# Curve of growth and the Ladenburg–Reiche function

## Premises and claims

**Student:** If I double the amount of CO in a cell, I double the optical depth of an A–X line. Why shouldn't the area of the absorption dip double too?

**Lecturer:** Because the depth of the dip is not linear in the optical depth. Take one isolated line at wavenumber $\nu_0$, and write $\Delta=\nu-\nu_0$. The gas is uniform over a path of length $D$, with number density $n$ in the lower level of the line, so the column density is $u=nD$. The light leaves the populations unchanged, the upper level is empty, and no re-emitted light reaches the detector. The Beer–Lambert law then gives the transmission $e^{-\tau}$, with

$$\tau(\Delta)=Su\,\phi(\Delta),\qquad \int\phi\,d\Delta=1 .$$

The line strength $S$ is the cross section per lower-level molecule integrated over wavenumber, so it has the dimension of a length. The profile $\phi$ is non-negative and bounded. In our model $\Delta$ runs over the whole real axis, as does every integral written without limits. The equivalent width is the area of the dip,

$$W=\int\left(1-e^{-\tau}\right)d\Delta ,\tag{1}$$

and the curve of growth is $W$ as a function of $u$ at fixed $S$ and $\phi$.

**Student:** A spectrometer that cannot resolve the line makes the dip shallower. Doesn't that change $W$?

**Lecturer:** Let the spectrometer convolve the transmission with a non-negative function of unit area. It then convolves $1-e^{-\tau}$ with the same function. The integral of a convolution is the product of the two integrals, so $W$ is unchanged.

We need two profiles. The Lorentz profile, with half-width at half maximum $\gamma$, is

$$\phi_L=\frac{\gamma/\pi}{\Delta^2+\gamma^2},\qquad \tau=\frac{2x}{1+\Delta^2/\gamma^2},\qquad x=\frac{Su}{2\pi\gamma}.$$

Its central optical depth is $2x$. The Doppler profile follows from the first-order shift $\Delta=\nu_0v_z/c$ and a Maxwell distribution of the velocity $v_z$ along the beam, for molecules of mass $M$ at temperature $T$:

$$\phi_D=\frac{e^{-\Delta^2/b^2}}{b\sqrt\pi},\qquad b=\frac{\nu_0}{c}\sqrt{\frac{2k_BT}{M}},\qquad \tau_0=\frac{Su}{b\sqrt\pi}.$$

Here $b$ is the $1/e$ half-width and $\tau_0$ the central optical depth. With $\sim$ meaning that the ratio of the two sides tends to one, I claim four results:

$$W\sim Su\qquad(u\to0,\ \text{any profile}),\tag{2}$$

$$W_L=2\pi\gamma\,L(x),\qquad L(x)=xe^{-x}\left[I_0(x)+I_1(x)\right],\tag{3}$$

$$W_L\sim2\sqrt{Su\gamma}\qquad(x\to\infty),\tag{4}$$

$$W_D\sim2b\sqrt{\ln\tau_0}\qquad(\tau_0\to\infty).\tag{5}$$

$I_0$ and $I_1$ are modified Bessel functions, and $L$ is the Ladenburg–Reiche function.

## First route: integrate across the line

**Student:** For (2) you will expand the exponential. But the range is infinite, so a small error at each wavenumber could add up to a large one.

**Lecturer:** Use an inequality that holds at each wavenumber. For $\tau\ge0$ we have $\tau-\tau^2/2\le1-e^{-\tau}\le\tau$. If $\tau_{\max}$ is the largest optical depth in the line, then $\tau^2\le\tau_{\max}\tau$. Since $\int\tau\,d\Delta=Su$, integration gives

$$Su\left(1-\tfrac12\tau_{\max}\right)\le W\le Su .\tag{6}$$

As $u\to0$, $\tau_{\max}$ goes to zero, which proves (2) and bounds its error.

**Student:** For the Lorentz line I can't even split (1) into its two terms, because each diverges.

**Lecturer:** Keep them together and map the axis onto a finite interval. Put $\Delta=\gamma\tan(\theta/2)$, with $-\pi<\theta<\pi$. Then

$$\tau=2x\cos^2(\theta/2)=x(1+\cos\theta).$$

Call the absorbed fraction $A(\theta)=1-e^{-x(1+\cos\theta)}$. Its derivative is $A'=-x\sin\theta\,e^{-x(1+\cos\theta)}$. Integrating by parts,

$$W_L=\gamma\Big[A\tan\frac\theta2\Big]_{-\pi}^{\pi}+\gamma x\int_{-\pi}^{\pi}\tan\frac\theta2\,\sin\theta\;e^{-x(1+\cos\theta)}\,d\theta .$$

**Student:** The tangent is infinite at both ends. You can't just drop that bracket.

**Lecturer:** Since $A\le\tau$, the bracketed expression is at most $2x\cos^2(\theta/2)\,|\tan(\theta/2)|=x|\sin\theta|$ in magnitude, and that vanishes at both ends. In the remaining integral use $\tan(\theta/2)\sin\theta=1-\cos\theta$. The integrand is even, so take twice the integral from $0$ to $\pi$, and then replace $\theta$ by $\pi-\theta$:

$$W_L=2\gamma xe^{-x}\int_0^\pi(1+\cos\theta)\,e^{x\cos\theta}\,d\theta .$$

For integer order $m$ the modified Bessel functions have the representation

$$I_m(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}\cos m\theta\,d\theta .\tag{7}$$

Our integral is therefore $\pi[I_0(x)+I_1(x)]$, and (3) follows.

**Student:** Once the centre of the line is black, extra molecules have no light left to absorb there. How can $W_L$ keep growing without limit?

**Lecturer:** The opaque region widens. For $x>1/2$ the optical depth equals one at $|\Delta|=\gamma\sqrt{2x-1}$, which moves outward as $\sqrt x$. Rescale accordingly, with $\Delta=\gamma\sqrt{2x}\,y$:

$$\frac{W_L}{\gamma\sqrt{2x}}=\int\left[1-\exp\left(-\frac{1}{y^2+1/(2x)}\right)\right]dy .$$

The integrand increases with $x$ at every $y$, so the monotone convergence theorem lets us take the limit inside. Substituting $v=1/y$ and integrating by parts,

$$\int\left(1-e^{-1/y^2}\right)dy=2\int_0^\infty\frac{1-e^{-v^2}}{v^2}\,dv=4\int_0^\infty e^{-v^2}dv=2\sqrt\pi .\tag{8}$$

Hence $W_L\sim2\gamma\sqrt{2\pi x}$. With $2\pi x=Su/\gamma$ this is (4), and the monotonic increase shows that $W_L$ approaches it from below.

**Student:** Then (5) looks wrong to me. It gives zero at $\tau_0=1$ and an imaginary width below that.

**Lecturer:** It is a statement about $\tau_0\to\infty$; for small $\tau_0$ you have (6). Set $\Lambda=\ln\tau_0>0$, so that $\tau=\exp(\Lambda-\Delta^2/b^2)$. The optical depth now equals one at $|\Delta|=b\sqrt\Lambda$. Rescale with $\Delta=b\sqrt\Lambda\,s$:

$$\frac{W_D}{2b\sqrt\Lambda}=\int_0^\infty\left[1-\exp\left(-e^{\Lambda(1-s^2)}\right)\right]ds .$$

As $\Lambda\to\infty$, the integrand tends to one for $s<1$ and to zero for $s>1$. For $\Lambda\ge1$ it is bounded by one in the first region and by $e^{1-s^2}$ in the second. The dominated convergence theorem gives the limit one for the integral, which proves (5). In the scaled variable the dip becomes a black rectangle.

## Second route: transform in the column density

**Student:** That route needed a substitution chosen to fit the Lorentz profile and a separate argument for each limit. Can you get all four results without using any of those steps?

**Lecturer:** Yes, by treating the whole curve of growth at once. Write $\tau=a\,g(\Delta)$, where $a$ is proportional to $u$ and $g$ is a fixed, non-negative, integrable function. For $p>0$ define

$$K(p)=p\int_0^\infty e^{-pa}\,W(a)\,da ,$$

which is $p$ times the Laplace transform of the curve of growth. Insert (1). The integrand is non-negative, so Tonelli's theorem lets us integrate over $a$ first:

$$p\int_0^\infty e^{-pa}\left(1-e^{-ag}\right)da=1-\frac{p}{p+g}=\frac{g}{p+g}.$$

Therefore

$$K(p)=\int\frac{g(\Delta)}{p+g(\Delta)}\,d\Delta .\tag{9}$$

For the Lorentz line take $a=x$ and $g=2/(1+z^2)$, with $z=\Delta/\gamma$. The integrand is then rational:

$$K_L(p)=\gamma\int\frac{2\,dz}{pz^2+p+2}=\frac{2\pi\gamma}{\sqrt{p(p+2)}} .\tag{10}$$

So the Laplace transform of $W_L/(2\pi\gamma)$ is $p^{-3/2}(p+2)^{-1/2}$.

**Student:** You have moved the difficulty into the inversion. Where do the Bessel functions come from now?

**Lecturer:** From their power series,

$$I_0(x)=\sum_{k=0}^\infty\frac{(x/2)^{2k}}{(k!)^2},\qquad I_1(x)=I_0'(x).$$

Let $\mathcal L$ denote the Laplace transform in $x$ with variable $q>1$. All terms are positive, so we may transform them one by one, using $\mathcal L[x^{2k}]=(2k)!/q^{2k+1}$. The result is a binomial series:

$$\mathcal L[I_0]=\sum_{k=0}^\infty\binom{2k}{k}\frac{1}{4^kq^{2k+1}}=\frac{1}{\sqrt{q^2-1}} .$$

Since $I_0(0)=1$, the rule for a derivative gives $\mathcal L[I_1]=q/\sqrt{q^2-1}-1$. Multiplication by $x$ acts on a transform as $-d/dq$, so

$$\mathcal L[xI_0]=\frac{q}{(q^2-1)^{3/2}},\qquad \mathcal L[xI_1]=\frac{1}{(q^2-1)^{3/2}} .$$

Multiplication by $e^{-x}$ sets $q=p+1$, for which $q^2-1=p(p+2)$. Adding the two terms,

$$\int_0^\infty e^{-px}\,xe^{-x}\left[I_0+I_1\right]dx=\frac{p+2}{[p(p+2)]^{3/2}}=\frac{1}{p^{3/2}(p+2)^{1/2}} .$$

This is the transform we found for $W_L/(2\pi\gamma)$.

**Student:** Equal transforms need not mean equal functions at every point. And how do I know that this $I_0$ is the one in (7)?

**Lecturer:** Lerch's theorem says that continuous functions with the same Laplace transform are equal. The slope of $1-e^{-\tau}$ is at most one, so $|W(a)-W(a')|\le|a-a'|\int g\,d\Delta$, and $W$ is continuous. That proves (3). As for the two definitions, expand the exponential in (7) for $m=0$. Odd powers of $\cos\theta$ average to zero and $\cos^{2k}\theta$ averages to $\binom{2k}{k}/4^k$, which reproduces the series. Differentiating (7) under the integral sign gives $I_0'=I_1$.

**Student:** For the Doppler line you have no such inversion. How do you get the limits?

**Lecturer:** From Karamata's Tauberian theorem. Let $W(a)$ be non-decreasing with $W(0)=0$, let $\rho\ge0$, and let $\ell$ vary slowly, meaning that $\ell(\lambda a)/\ell(a)\to1$ for every fixed $\lambda>0$. Then

$$K(p)\sim p^{-\rho}\,\ell(1/p)\quad\Longrightarrow\quad W(a)\sim\frac{a^\rho\,\ell(a)}{\Gamma(1+\rho)} .$$

The theorem holds with $p\to0$ and $a\to\infty$, and also with $p\to\infty$ and $a\to0$. Our $W$ qualifies, because the integrand of (1) starts from zero and cannot decrease as $a$ grows.

For the thin limit take $a=u$ and $g=S\phi$. By (9), $pK=\int g\,p/(p+g)\,d\Delta$, which rises to $\int g\,d\Delta=S$ as $p\to\infty$. So $\rho=1$ and $\ell=S$, and the theorem gives (2).

For the strong Lorentz line, (10) gives $K_L\sim2\pi\gamma/\sqrt{2p}$ as $p\to0$. Now $\rho=1/2$ and $\Gamma(3/2)=\sqrt\pi/2$, so $W_L\sim2\gamma\sqrt{2\pi x}$, which is (4).

For the Doppler line take $a=\tau_0$ and $g=e^{-y^2}$, now with $y=\Delta/b$. For $p<1$ put $\mu=\ln(1/p)$. Equation (9) becomes

$$K_D=2b\int_0^\infty\frac{dy}{1+e^{y^2-\mu}} .$$

Compare the integrand with a unit step that ends at $y=\sqrt\mu$. It lies below the step before that point and above it afterwards, in both cases by $1/(1+e^{|y^2-\mu|})$. Because $|y^2-\mu|\ge\sqrt\mu\,|y-\sqrt\mu|$, each of these two areas is at most

$$\int_0^\infty\frac{dv}{1+e^{\sqrt\mu\,v}}=\frac{\ln2}{\sqrt\mu}.$$

They enter with opposite signs, so $|K_D-2b\sqrt\mu|\le2b\ln2/\sqrt\mu$. Thus $K_D\sim2b\sqrt{\ln(1/p)}$ as $p\to0$. The function $\ell(a)=2b\sqrt{\ln a}$ varies slowly, and the theorem with $\rho=0$ gives (5).

**Student:** Does the transform say anything about the curve between the limits?

**Lecturer:** It gives the slope. Since $L(0)=0$, the quantity $K_L/(2\pi\gamma)=[p(p+2)]^{-1/2}$ is the transform of $L'$. We have just shown that it is also the transform of $e^{-x}I_0$. Hence $L'=e^{-x}I_0$, and

$$\frac{d\ln W_L}{d\ln u}=\frac{I_0(x)}{I_0(x)+I_1(x)} .$$

For $x>0$ the series gives $I_1>0$ and (7) gives $I_1<I_0$, so this slope lies between $1/2$ and $1$.

## What each route assumes

**Student:** The two routes agree. Doesn't that confirm the physics?

**Lecturer:** It confirms the mathematics, because both start from (1). They share the Beer–Lambert law, the uniform gas, the unchanged populations, the absence of re-emission, the isolated line on an infinite axis, and the prescribed profile.

Beyond that, the first route works with one cell at a time. For (3) it uses the Lorentz form at every detuning, both to turn $\tau$ into $x(1+\cos\theta)$ and to remove the boundary term, and it takes the Bessel functions from the integral (7). For (4) and (5) it needs a monotonic or dominated integrand. For (2) it uses a finite peak optical depth, and in return it supplies the error bound (6).

The second route needs $\tau$ to be proportional to $a$, with a fixed shape, for all $a$ from zero to infinity. It takes the Bessel functions from their series. It needs continuity of $W$ for the inversion and monotonicity for the limits. Its thin limit requires an integrable profile but no finite peak. Karamata's theorem, as stated, returns leading terms and no error bound.

**Student:** Then the second route fails if collisions make $\gamma$ grow as I add gas.

**Lecturer:** Let $a$ vary through the path length at fixed density and temperature. The shape is then fixed, and (3) follows for each cell with its own $\gamma$. What does change is the curve you trace by adding gas. For a pure Lorentz line with $\gamma=\kappa n$, where $\kappa$ is constant, $x=SD/(2\pi\kappa)$ is independent of $n$. Then (3) gives $W_L\propto n$, however black the centre is. The square-root dependence on $u$ requires fixed $\gamma$.

**Student:** Both routes also took one profile at a time. My molecules are damped and moving at once.

**Lecturer:** Suppose each molecule keeps its velocity and has the same Lorentz profile about its shifted centre. The profile is then the convolution

$$\phi_V(\Delta)=\int\phi_D(\Delta')\,\phi_L(\Delta-\Delta')\,d\Delta' ,$$

called the Voigt profile. Its optical depth is an average of shifted Lorentz optical depths. The function $1-e^{-\tau}$ is concave, so by Jensen's inequality the absorbed fraction is at least the average of the shifted absorbed fractions. A shift leaves (1) unchanged, so $W_V\ge W_L$. Exchanging the two profiles and using (6),

$$\max(W_L,W_D)\le W_V\le Su .\tag{11}$$

Since $\sqrt u$ outgrows $\sqrt{\ln u}$, (5) cannot be the large-$u$ limit of $W_V$ when $\gamma>0$.

**Student:** Does (4) survive?

**Lecturer:** It does. From $\Delta^2\le2(\Delta-\Delta')^2+2\Delta'^2$ we get

$$\frac{\pi}{\gamma}\Delta^2\phi_L(\Delta-\Delta')\le2+\frac{2\Delta'^2}{\gamma^2}.$$

The left side tends to one as $|\Delta|\to\infty$, and the right side has the finite average $2+b^2/\gamma^2$ over $\phi_D$. So $\pi\Delta^2\phi_V/\gamma$ is bounded by that constant and, by dominated convergence, tends to one. With $\Delta=\gamma\sqrt{2x}\,y$, the optical depth is this quantity divided by $y^2$. It therefore tends to $1/y^2$, while the absorbed fraction stays below both one and $(2+b^2/\gamma^2)/y^2$. Dominated convergence leads to (8) again, and $W_V\sim2\sqrt{Su\gamma}$.

## A model line in a low-pressure cell

**Student:** Which of these formulas should I use for my cell, then?

**Lecturer:** Take a model of one rotational line of the CO A–X system, with $M$ = 28 amu and $T$ = 300 K. Assume $\nu_0$ = 65000 cm⁻¹, $S$ = 1 × 10⁻¹⁴ cm, and a pressure-independent $\gamma$ = 0.0003 cm⁻¹. The results belong to this model and are not data for CO. The Doppler width is $b$ = 0.0915 cm⁻¹. In the table $W_L$ comes from (3), $W_D$ comes from numerical integration of (1), and the last five columns are in cm⁻¹.

| $u$ (cm⁻²) | $x$ | $\tau_0$ | $Su$ | $W_L$ | $2\sqrt{Su\gamma}$ | $W_D$ | $2b\sqrt{\ln\tau_0}$ |
|---|---|---|---|---|---|---|---|
| 10¹⁰ | 0.0531 | 6.16 × 10⁻⁴ | 1.00 × 10⁻⁴ | 9.74 × 10⁻⁵ | 3.46 × 10⁻⁴ | 1.00 × 10⁻⁴ | not real |
| 10¹² | 5.31 | 0.0616 | 0.0100 | 0.00338 | 0.00346 | 0.00979 | not real |
| 10¹⁴ | 531 | 6.16 | 1 | 0.0346 | 0.0346 | 0.273 | 0.247 |
| 10¹⁶ | 5.31 × 10⁴ | 616 | 100 | 0.346 | 0.346 | 0.482 | 0.464 |
| 10¹⁷ | 5.31 × 10⁵ | 6160 | 1000 | 1.10 | 1.10 | 0.557 | 0.541 |

**Student:** In the second row $x$ is already above one. Isn't the line saturated there?

**Lecturer:** The pure Lorentz line is, but the molecular motion spreads the same strength over a wider interval. By (11), the line with both broadenings lies between $W_D$ and $Su$, so it falls short of the thin result by at most 2.1 percent.

From the third row to the fourth, the column density grows by a factor of 100. The Lorentz width $W_L$ grows by a factor of 10.0, and the Doppler width $W_D$ by a factor of 1.77. In the last row $W_D$ exceeds its limiting form (5) by 3.0 percent, but $W_L$ has overtaken it. There (11) makes the equivalent width of the combined line at least 1.97 times that of the Doppler line, although $\gamma/b$ is 0.0033.

The plot below shows the curves of growth $W_L$ and $W_D$ of the model line, with the limits (2) and (4), at fixed $S$ = 1 × 10⁻¹⁴ cm, $\gamma$ = 0.0003 cm⁻¹ and $b$ = 0.0915 cm⁻¹. Each curve bends away from the thin result $Su$ near the vertical line at which its central optical depth reaches one. The Lorentz curve does so first, but it goes on rising as $\sqrt u$ and eventually overtakes the much flatter Doppler curve.

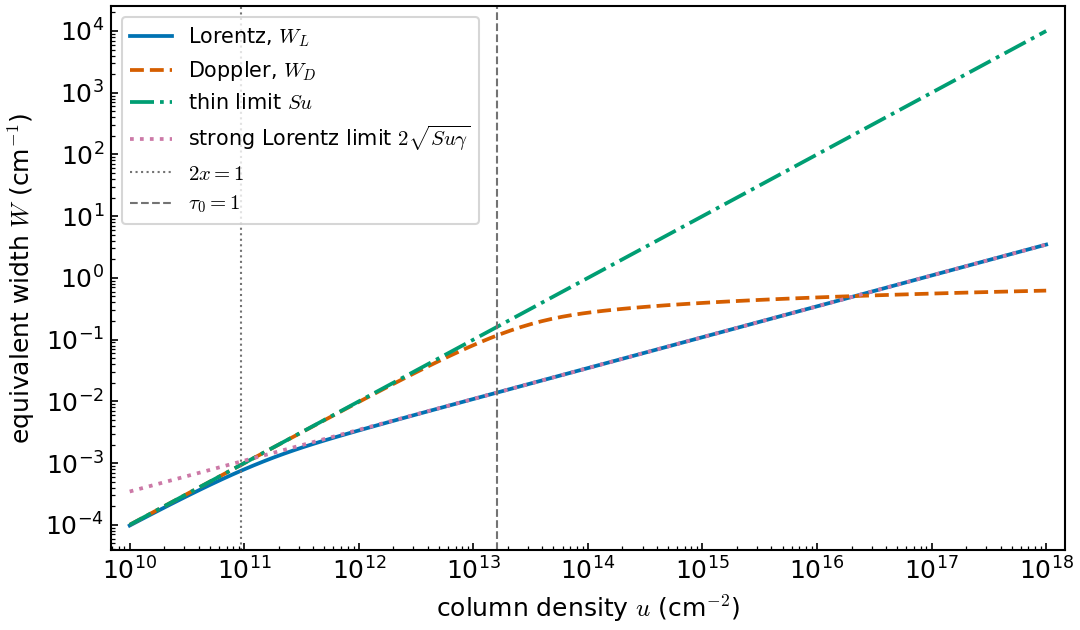

